## Worked problem: energy error of a truncated virtual space in a model of H₂O

### Problem

In a model of H₂O, one O–H bond pair is correlated and the other eight electrons are frozen. The model space is spanned by seven orthonormal closed-shell determinants: the reference $|0\rangle$, with the pair in its bonding orbital, and $|a\rangle$, $a=1,\dots,6$, with the pair in virtual orbital $a$. With the reference energy as zero, the Hamiltonian has the elements

$$\langle a|H|0\rangle=K_a=k\,u_a,\qquad \langle a|H|b\rangle=A_{ab}=\Delta_a\delta_{ab}+w\,u_au_b ,$$

where $u_a=q^{a-1}$ and $\Delta_a=\Delta_1+(a-1)\Delta'$. The assumed parameters are $\Delta_1$ = 20 eV, $\Delta'$ = 5 eV, $k$ = 2.5 eV, $w$ = 1 eV and $q$ = 0.5. All numerical results belong to this model.

The cluster operator is $T=\sum_a t_a|a\rangle\langle 0|$, with real, dimensionless amplitudes. The correlation energy and the residual are

$$E(\mathbf t)=\langle 0|e^{-T}He^{T}|0\rangle,\qquad f_a(\mathbf t)=\langle a|e^{-T}He^{T}|0\rangle .$$

The full solution obeys $\mathbf f(\mathbf t^*)=0$. Keeping the first $d$ virtual orbitals defines the subspace $V_d$ of vectors whose components with $a>d$ vanish. The truncated solution $\mathbf t_d\in V_d$ obeys the Galerkin condition $\mathbf v\cdot\mathbf f(\mathbf t_d)=0$ for all $\mathbf v\in V_d$. Vector norms are Euclidean, and matrix norms are the induced ones.

(a) Show that $\mathbf t^*$ and each $\mathbf t_d$ exist and are unique in the ball $\|\mathbf t\|\le r$ with $r$ = 0.2. Bound the amplitude error by the residual.

(b) Use the dual solution to derive a quadratic bound on $\varepsilon_d=E(\mathbf t_d)-E(\mathbf t^*)$.

(c) Turn it into a bound that can be computed without $\mathbf t^*$. Find the smallest $d$ for which this bound guarantees an error below 2 meV.

(d) Check both bounds against the full solution.

### Solution

**(a) Existence and residual bound.** Since $T^2=0$, we have $e^{\pm T}=1\pm T$, and therefore

$$E(\mathbf t)=\mathbf K\cdot\mathbf t,\qquad \mathbf f(\mathbf t)=\mathbf K+A\mathbf t-(\mathbf K\cdot\mathbf t)\,\mathbf t .$$

Put $\kappa=\|\mathbf K\|$, which is 2.89 eV. Because $w>0$, the eigenvalues of $A$ lie between $\Delta_1$ and $\Delta_6+w\|\mathbf u\|^2$. On the sphere $\|\mathbf t\|=r$ it follows that

$$\mathbf t\cdot\mathbf f(\mathbf t)\ge r\left[\Delta_1r-\kappa(1+r^2)\right].$$

The bracket equals 0.998 eV and is positive. The projection of $\mathbf f$ onto $V_d$ thus points outward on the sphere in $V_d$, and by Brouwer's fixed-point theorem it has a zero inside. This includes $d=6$, the full problem.

For two points of the ball,

$$\mathbf f(\mathbf t)-\mathbf f(\mathbf t')=\left[A-(\mathbf K\cdot\mathbf t)\,I-\mathbf t'\mathbf K^{\mathsf T}\right](\mathbf t-\mathbf t').$$

The last two matrices in the bracket each have norm at most $\kappa r$. Hence $\mathbf f$ is strongly monotone and Lipschitz continuous:

$$(\mathbf t-\mathbf t')\cdot[\mathbf f(\mathbf t)-\mathbf f(\mathbf t')]\ge g\|\mathbf t-\mathbf t'\|^2,\qquad \|\mathbf f(\mathbf t)-\mathbf f(\mathbf t')\|\le M\|\mathbf t-\mathbf t'\|. \tag{1}$$

The constants are $g=\Delta_1-2\kappa r$ = 18.8 eV and $M=\Delta_6+w\|\mathbf u\|^2+2\kappa r$ = 47.5 eV. For two solutions in the same $V_d$ the left side of the first inequality vanishes, so $g>0$ makes them equal. Setting $\mathbf t'=\mathbf t^*$ and using the Cauchy–Schwarz inequality gives, for any $\mathbf t$ in the ball,

$$\|\mathbf t-\mathbf t^*\|\le\|\mathbf f(\mathbf t)\|/g. \tag{2}$$

**(b) The quadratic estimate.** Introduce the Lagrangian $L(\mathbf t,\mathbf z)=E(\mathbf t)+\mathbf z\cdot\mathbf f(\mathbf t)$. Stationarity in $\mathbf z$ gives $\mathbf f(\mathbf t^*)=0$. Stationarity in $\mathbf t$ gives the dual equation

$$J(\mathbf t^*)^{\mathsf T}\mathbf z^*=-\mathbf K,\qquad J(\mathbf t)=A-(\mathbf K\cdot\mathbf t)\,I-\mathbf t\,\mathbf K^{\mathsf T}, \tag{3}$$

where $J$ is the Jacobian of $\mathbf f$. In the ball $\mathbf y\cdot J\mathbf y\ge g\|\mathbf y\|^2$ for every $\mathbf y$, so $\|J^{\mathsf T}\mathbf y\|\ge g\|\mathbf y\|$. The dual solution is therefore unique and obeys $\|\mathbf z^*\|\le\kappa/g$.

Let $\mathbf e=\mathbf t_d-\mathbf t^*$ and expand $L(\mathbf t_d,\mathbf z^*)$ about $\mathbf t^*$. The constant term is $E(\mathbf t^*)$, the linear term vanishes by (3), and the series ends at second order because $\mathbf f$ is quadratic:

$$E(\mathbf t_d)+\mathbf z^*\cdot\mathbf f(\mathbf t_d)=E(\mathbf t^*)-(\mathbf K\cdot\mathbf e)(\mathbf z^*\cdot\mathbf e).$$

By the Galerkin condition, any $\mathbf v\in V_d$ may be subtracted from $\mathbf z^*$ on the left. Thus

$$\varepsilon_d=-(\mathbf K\cdot\mathbf e)(\mathbf z^*\cdot\mathbf e)-(\mathbf z^*-\mathbf v)\cdot\mathbf f(\mathbf t_d). \tag{4}$$

Choose $\mathbf v$ as the orthogonal projection of $\mathbf z^*$ onto $V_d$. Since (1) gives $\|\mathbf f(\mathbf t_d)\|\le M\|\mathbf e\|$, we obtain

$$\boxed{|\varepsilon_d|\le c_1\|\mathbf e\|^2+c_2\|\mathbf e\|\operatorname{dist}(\mathbf z^*,V_d)} \tag{5}$$

with $c_1=\kappa^2/g$ = 0.442 eV and $c_2=M$ = 47.5 eV. Each term is a product of two errors, although $E$ is linear in the amplitudes.

The same steps apply to any twice continuously differentiable $E$ and $\mathbf f$ for which $L$ has a stationary point and $\mathbf t_d$ exists. By Taylor's theorem, $c_1$ can then be taken as half the largest norm of the Hessian of $L(\cdot,\mathbf z^*)$ on the segment from $\mathbf t^*$ to $\mathbf t_d$, and $c_2$ as a Lipschitz constant of $\mathbf f$ there.

**(c) The a posteriori bound.** Estimate (5) contains two unknowns, $\|\mathbf e\|$ and the distance of $\mathbf z^*$ from $V_d$. With $\rho_d=\|\mathbf f(\mathbf t_d)\|$, Eq. (2) bounds the first:

$$\|\mathbf e\|\le\eta_d=\rho_d/g .$$

For the second, take a vector $\mathbf z_d\in V_d$ and form its dual residual $\mathbf s_d=\mathbf K+J(\mathbf t_d)^{\mathsf T}\mathbf z_d$. From (3),

$$J(\mathbf t^*)^{\mathsf T}(\mathbf z^*-\mathbf z_d)=-\mathbf s_d+[J(\mathbf t_d)-J(\mathbf t^*)]^{\mathsf T}\mathbf z_d .$$

The difference of the Jacobians is $-(\mathbf K\cdot\mathbf e)I-\mathbf e\mathbf K^{\mathsf T}$, whose norm is at most $2\kappa\eta_d$. Consequently

$$\operatorname{dist}(\mathbf z^*,V_d)\le\|\mathbf z^*-\mathbf z_d\|\le\zeta_d=\frac{\|\mathbf s_d\|+2\kappa\eta_d\|\mathbf z_d\|}{g}.$$

Inserting $\mathbf v=\mathbf z_d$ in (4) and keeping the known residual norm gives

$$\boxed{|\varepsilon_d|\le B_d=c_1\eta_d^2+\rho_d\,\zeta_d} \tag{6}$$

To evaluate (6), write $E_d=E(\mathbf t_d)$ and $\sigma=\mathbf u\cdot\mathbf t_d$. The Galerkin equations read $(\Delta_a-E_d)t_a=-u_a(k+w\sigma)$ for $a\le d$. Multiplying by $u_a/(\Delta_a-E_d)$ and summing gives $\sigma=-(k+w\sigma)S_d$, where

$$S_d=\sum_{a\le d}\frac{u_a^2}{\Delta_a-E_d}.$$

Hence $k+w\sigma=k/(1+wS_d)$, and with $E_d=k\sigma$,

$$E_d=-\frac{k^2S_d}{1+wS_d},\qquad t_a=-\frac{k\,u_a}{(1+wS_d)(\Delta_a-E_d)}\quad(a\le d). \tag{7}$$

For $E_d\le0$ the right side of the first equation is negative and decreases as $E_d$ increases, so there is one negative root. For every $d$ used below, this root gives $\|\mathbf t_d\|<r$ and is therefore the solution of part (a). The discarded components of the residual are $f_a=u_a(k+w\sigma)$, so

$$\rho_d=\frac{k}{1+wS_d}\Big(\sum_{a>d}u_a^2\Big)^{1/2}.$$

The symmetry of $A$ gives $J(\mathbf t)^{\mathsf T}\mathbf t=\mathbf f(\mathbf t)-(1+\|\mathbf t\|^2)\mathbf K$. We therefore choose

$$\mathbf z_d=\frac{\mathbf t_d}{1+\|\mathbf t_d\|^2},\qquad\text{for which}\qquad \mathbf s_d=\frac{\mathbf f(\mathbf t_d)}{1+\|\mathbf t_d\|^2}. \tag{8}$$

This $\mathbf s_d$ is orthogonal to $V_d$, so $\mathbf z_d$ solves the truncated dual equation. Both $\eta_d$ and $\zeta_d$ now carry a factor $\rho_d$, which makes $B_d$ quadratic in the residual.

For $d=4$, Eq. (7) gives $S_4$ = 0.0615 eV⁻¹ and $\|\mathbf t_4\|$ = 0.126. Then $\rho_4$ = 0.165 eV, $\|\mathbf s_4\|$ = 0.162 eV and $\|\mathbf z_4\|$ = 0.124, and

$B_4$ = (0.442 eV)(0.00873)² + (0.165 eV)(0.00893) = 1.50 meV.

The same calculation for each truncation gives:

| $d$ | $E_d$ (meV) | $\rho_d$ (eV) | $\eta_d$ | $\zeta_d$ | $B_d$ (meV) |
|---|---|---|---|---|---|
| 1 | -293.52 | 1.37 | 0.0730 | 0.0746 | 105 |
| 2 | -348.24 | 0.680 | 0.0361 | 0.0369 | 25.7 |
| 3 | -359.52 | 0.337 | 0.0179 | 0.0183 | 6.32 |
| 4 | -361.93 | 0.165 | 0.00873 | 0.00893 | 1.50 |

**Four virtual orbitals** are the fewest for which (6) guarantees an error below 2 meV. The first-order bound $|\varepsilon_4|=|\mathbf K\cdot\mathbf e|\le\kappa\eta_4$, which makes no use of the dual solution, gives 25.2 meV and does not certify this truncation.

**(d) Check.** Equation (7) with $d=6$ gives $E(\mathbf t^*)$ = -362.58 meV, and (8) gives $\mathbf z^*=\mathbf t^*/(1+\|\mathbf t^*\|^2)$. The distance of $\mathbf z^*$ from $V_d$ is the norm of its components with $a>d$.

| $d$ | $\Vert\mathbf e\Vert$ | $\operatorname{dist}(\mathbf z^*,V_d)$ | $\varepsilon_d$ (meV) | Bound (5) (meV) |
|---|---|---|---|---|
| 1 | 0.0512 | 0.0503 | 69.1 | 124 |
| 2 | 0.0215 | 0.0211 | 14.3 | 21.8 |
| 3 | 0.00923 | 0.00909 | 3.06 | 4.02 |
| 4 | 0.00399 | 0.00393 | 0.646 | 0.752 |

In each row the error lies below both (5) and (6). The errors for $d\le3$ exceed the tolerance, so $d=4$ is also the smallest truncation that meets it.

The ratio $q$ of successive couplings is varied in the figure, which shows the error $\varepsilon_4$ and its three bounds at fixed $\Delta_1$ = 20 eV, $\Delta'$ = 5 eV, $k$ = 2.5 eV and $w$ = 1 eV. The quadratic bounds (5) and (6) follow the error at nearly constant ratios, whereas the first-order bound overestimates it by a factor that grows as $q$ decreases. $B_4$ crosses the tolerance of 2 meV just above $q$ = 0.5, so (6) would no longer certify four orbitals if the couplings decayed appreciably more slowly.

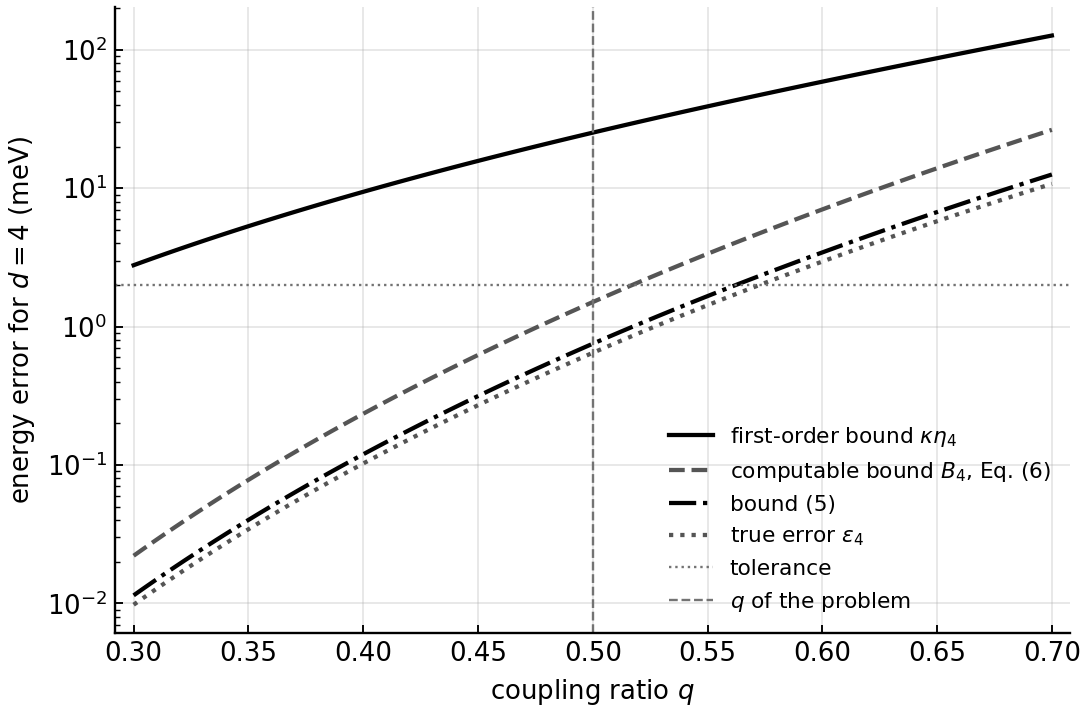

The vector $\mathbf t_d/(1+\|\mathbf t^*\|^2)$ lies in $V_d$, so in this model $\operatorname{dist}(\mathbf z^*,V_d)\le\|\mathbf e\|$, and (5) implies $|\varepsilon_d|\le(c_1+c_2)\|\mathbf e\|^2$. From $d=1$ to $d=4$ the amplitude error falls by a factor of 12.8, while the energy error falls by a factor of 107.